\section*{Silanol density of ideal cristobalite faces under strain}

\textbf{Problem.} An SiO$_2$ film is modelled as a beta-cristobalite-type crystal: the Si atoms occupy a diamond lattice of cubic parameter $a$, and each nearest-neighbour pair is joined by one Si--O--Si linkage. A face is made by cutting linkages and ending each severed linkage with one OH on the retained Si. The film is under an equal biaxial strain $\varepsilon$ in the plane of its face. Find the OH densities of the (111) and (100) faces, their limits and crossovers, and their values for a tensile strain of 1\,\%. The unstrained lattice parameter is an assumed model value, $a=$ 0.72 nm.

\textbf{Conventions.} Densities $n$ count OH groups per actual area of the strained, flat face. A subscript 0 denotes zero strain. The strain is measured from the unstrained lattice, with $\varepsilon>-1$ and tension positive. In-plane lengths scale by $1+\varepsilon$, and no linkage forms or breaks during straining. The (111) cut passes through the layer gap crossed by one linkage per surface Si.

\subsection*{1. Dimensional analysis (2 marks)}

For a given face, the inputs are one length, $a$, and one pure number, $\varepsilon$. An areal density therefore has the form
\begin{equation}
n=\frac{\Phi(\varepsilon)}{a^{2}} .
\end{equation}
Dimensional analysis fixes the power of $a$. The function $\Phi$ requires a count of sites and severed linkages.

\subsection*{2. Counting the hydroxyls (5 marks)}

From a Si atom of one sublattice, the four neighbour vectors are
\begin{equation}
\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad
\frac a4(-1,1,-1),\quad \frac a4(-1,-1,1).
\end{equation}

\textbf{Face (111).} Along the normal $(1,1,1)/\sqrt3$, one neighbour lies above the atom and three lie below. Removing the upper side leaves one OH per surface Si, an isolated silanol in the sense that its Si carries no second OH. Two primitive in-plane vectors are $\frac a2(1,-1,0)$ and $\frac a2(1,0,-1)$. Their cross product has magnitude $\sqrt3a^2/4$, and this cell holds one surface Si. Hence
\begin{equation}
n_{111,0}=\frac{4}{\sqrt3\,a^2}.
\end{equation}

\textbf{Face (100).} Along $(1,0,0)$, two neighbours lie above and two below. Each surface Si therefore carries two OH, a geminal pair. The in-plane vectors $\frac a2(0,1,1)$ and $\frac a2(0,1,-1)$ span an area $a^2/2$ with one surface Si, so
\begin{equation}
n_{100,0}=2\times\frac{2}{a^2}=\frac4{a^2}.
\end{equation}
The density of geminal pairs is half of this, $2/a^2$.

\textbf{Check from the bulk.} The crystal holds $8/a^3$ Si atoms per volume. A (111) repeat distance $a/\sqrt3$ contains two Si layers, which gives $\frac12(8/a^3)(a/\sqrt3)=4/(\sqrt3a^2)$ atoms per layer area. The (100) layers are $a/4$ apart, which gives $(8/a^3)(a/4)=2/a^2$. Both agree with the surface cells.

\subsection*{3. Strain: small, large and compressive limits (5 marks)}

Both in-plane cell vectors are multiplied by $1+\varepsilon$, while the number of OH per cell is unchanged. Thus, for either face,
\begin{equation}
n=\frac{n_0}{(1+\varepsilon)^2}.
\end{equation}
A displacement along the normal leaves the cell area unchanged, so the thickness strain does not enter. Lattice parameter and strain act through the single length $b=a(1+\varepsilon)$. A small change $\delta a$ at fixed strain gives $\delta n/n=-2\,\delta a/a$ to first order.

For $|\varepsilon|\ll1$,
\begin{equation}
\frac n{n_0}=1-2\varepsilon+3\varepsilon^2+O(\varepsilon^3).
\end{equation}
The remainder beyond the linear term follows by putting the difference over a common denominator:
\begin{equation}
\frac1{(1+\varepsilon)^2}-(1-2\varepsilon)
=\frac{\varepsilon^2(3+2\varepsilon)}{(1+\varepsilon)^2}.
\end{equation}
It is positive for $\varepsilon>0$, so the linear estimate overstates the loss under tension.

For $\varepsilon\gg1$, a formal limit of the fixed-linkage model,
\begin{equation}
\frac n{n_0}=\frac1{\varepsilon^2}
\left[1-\frac2\varepsilon+O(\varepsilon^{-2})\right].
\end{equation}
The leading forms $1$ and $\varepsilon^{-2}$ meet at $\varepsilon=1$, where the full result is $n_0/4$. Towards $\varepsilon=-1$ the density diverges as $(1+\varepsilon)^{-2}$, because the cell area vanishes at fixed OH count.

A second crossover compares the faces. A strained (100) face has the density of an unstrained (111) face when $(1+\varepsilon)^2=\sqrt3$, or
\begin{equation}
\varepsilon_{\times}=3^{1/4}-1 .
\end{equation}
This is 31.6\,\%, above the strain of the film.

The OH density $n$ of each face is plotted against the tensile strain $\varepsilon$ for $a=$ 0.72 nm. Both densities fall as the strain grows, and the (100) curve reaches the unstrained (111) density, the horizontal line, at $\varepsilon_{\times}$, the vertical line.

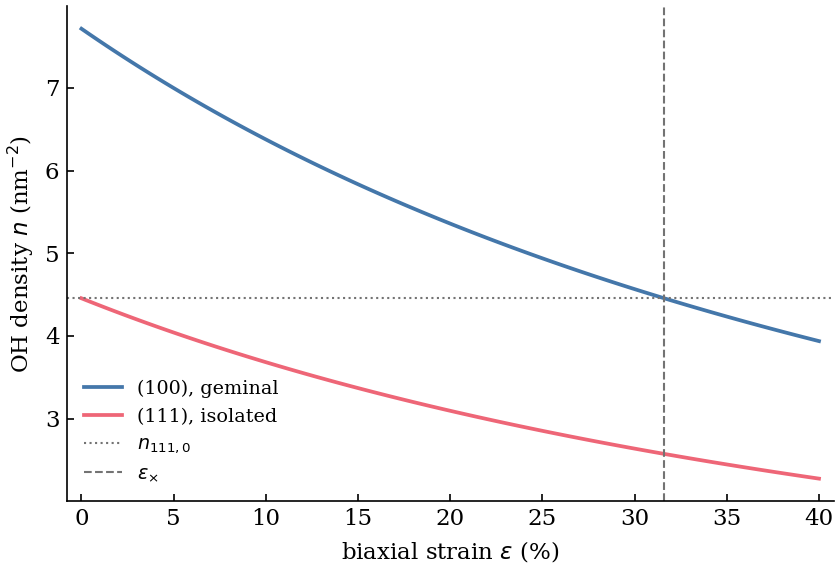

\subsection*{4. Mixed grains: the (100) area fraction (4 marks)}

Let a fraction $x$ of the film area consist of (100) grains and the rest of (111) grains, all with their faces in the film plane and under the same strain. Grain-boundary sites are left out of the model. Since $n_{100}=\sqrt3\,n_{111}$, the mean density is
\begin{equation}
\bar n=n_{111}\left[1+(\sqrt3-1)x\right].
\end{equation}
The share of all OH that belongs to geminal pairs is
\begin{equation}
g=\frac{\sqrt3\,x}{1+(\sqrt3-1)x}.
\end{equation}
The strain factor cancels from $g$. The two limits are
\begin{align}
g&=\sqrt3\,x\left[1-(\sqrt3-1)x+O(x^2)\right],
&&x\ll1,\\
1-g&=\frac{y}{\sqrt3}\left[1+\frac{\sqrt3-1}{\sqrt3}y+O(y^2)\right],
&&y=1-x\ll1.
\end{align}
Isolated and geminal OH are equally numerous when $\sqrt3x=1-x$, hence at
\begin{equation}
x_{\times}=\frac1{1+\sqrt3}.
\end{equation}
This is 36.6\,\% of the area. Equal OH counts thus require less than half the area to be (100).

For $\varepsilon>0$, mixing and tension change the mean density in opposite directions. They cancel relative to an unstrained, pure (111) face when $\bar n=n_{111,0}$:
\begin{equation}
x_\varepsilon=\frac{(1+\varepsilon)^2-1}{\sqrt3-1}
=\frac{2\varepsilon+\varepsilon^2}{\sqrt3-1}.
\end{equation}
At the strain of the film, $x_\varepsilon$ is 2.75\,\%. Below this fraction the loss from strain is the larger effect; above it the gain from (100) grains is.

\subsection*{5. Finite counting window (5 marks)}

Both faces have primitive in-plane vectors of length
\begin{equation}
s=\frac{a(1+\varepsilon)}{\sqrt2}.
\end{equation}
Take a window with two edges of length $L$ parallel to these vectors: a square on (100), and a rhombus with a $60^\circ$ angle on (111). Its position is uniformly random over one surface cell. With $u=L/s$, its mean number of surface Si is $u^2$. The mean OH count is therefore $u^2$ on (111) and $2u^2$ on (100).

Write $u=M+\delta$, with integer $M\ge0$ and $0\le\delta<1$. Along one edge direction the window contains $M+1$ rows with probability $\delta$ and $M$ rows with probability $1-\delta$. The mean is $u$, and the variance divided by the squared mean is
\begin{equation}
v=\frac{\delta(1-\delta)}{u^2}.
\end{equation}
The two directions are independent and their row numbers multiply. The relative standard deviation of the OH count is then
\begin{equation}
\sigma=\sqrt{(1+v)^2-1}=\sqrt{2v+v^2}.
\end{equation}
The factor of two OH per Si on (100) cancels, so $\sigma$ is the same for both faces.

\textbf{Small window or large lattice parameter, $u<1$.} Here $M=0$ and $\delta=u$, which gives $1+v=1/u$ and
\begin{equation}
\sigma=\frac{\sqrt{1-u^2}}u=\frac1u-\frac u2+O(u^3).
\end{equation}

\textbf{Large window or small lattice parameter, $u\gg1$.} Now $v\le1/(4u^2)$ is small, and
\begin{equation}
\sigma=\frac{\sqrt{2\delta(1-\delta)}}u
\left[1+\frac v4+O(v^2)\right].
\end{equation}
The spread vanishes at integer $u$, where every position captures the same number of sites. Between integers its envelope falls as $1/u$.

The crossover is $u=1$, a mean of one surface Si per window. At fixed $a$ it lies at $L=s$; at fixed $L$ it lies at
\begin{equation}
a_\times=\frac{\sqrt2\,L}{1+\varepsilon}.
\end{equation}

\subsection*{6. Numbers for the strained film (4 marks)}

With the assumed $a$ and the stated strain, the model gives the following OH densities.

\begin{center}
\begin{tabular}{lcc}
Face & unstrained (nm$^{-2}$) & strained (nm$^{-2}$)\\ \hline
(111), isolated & 4.455 & 4.367\\
(100), geminal & 7.716 & 7.564
\end{tabular}
\end{center}

The fractional loss is 1.9704\,\% on both faces. The linear term gives 2.0000\,\%, and the two-term expansion gives 1.9700\,\%.

For a film with a (100) area fraction of 20\,\%, the mean density is 5.01 nm$^{-2}$ and the geminal share is 30.2\,\%. This film lies below the equal-count crossover $x_\times$ and above the strain-compensation fraction $x_\varepsilon$.

The window crossover length is $s=$ 0.514 nm. Two windows lie on opposite sides of it:
\begin{itemize}
\item For $L=$ 5 nm, $u=$ 9.72. The mean OH count is 94.6 on (111) and 189 on (100), with a relative standard deviation of 6.51\,\%. The crossover parameter $a_\times$ is 7.00 nm, above the assumed $a$.
\item For $L=$ 0.25 nm, $u=$ 0.486. The relative standard deviation is 1.80; the two-term small-window form gives 1.81. Here $a_\times$ is 0.350 nm, below the assumed $a$.
\end{itemize}

\textbf{Final result.}
\begin{equation}
n_{111}=\frac{4}{\sqrt3\,a^2(1+\varepsilon)^2},\qquad
n_{100}=\frac{4}{a^2(1+\varepsilon)^2}.
\end{equation}
The first density counts isolated OH, and the second counts individual OH groups arranged in geminal pairs. Equal biaxial strain changes both densities by the same factor and leaves their ratio at $\sqrt3$.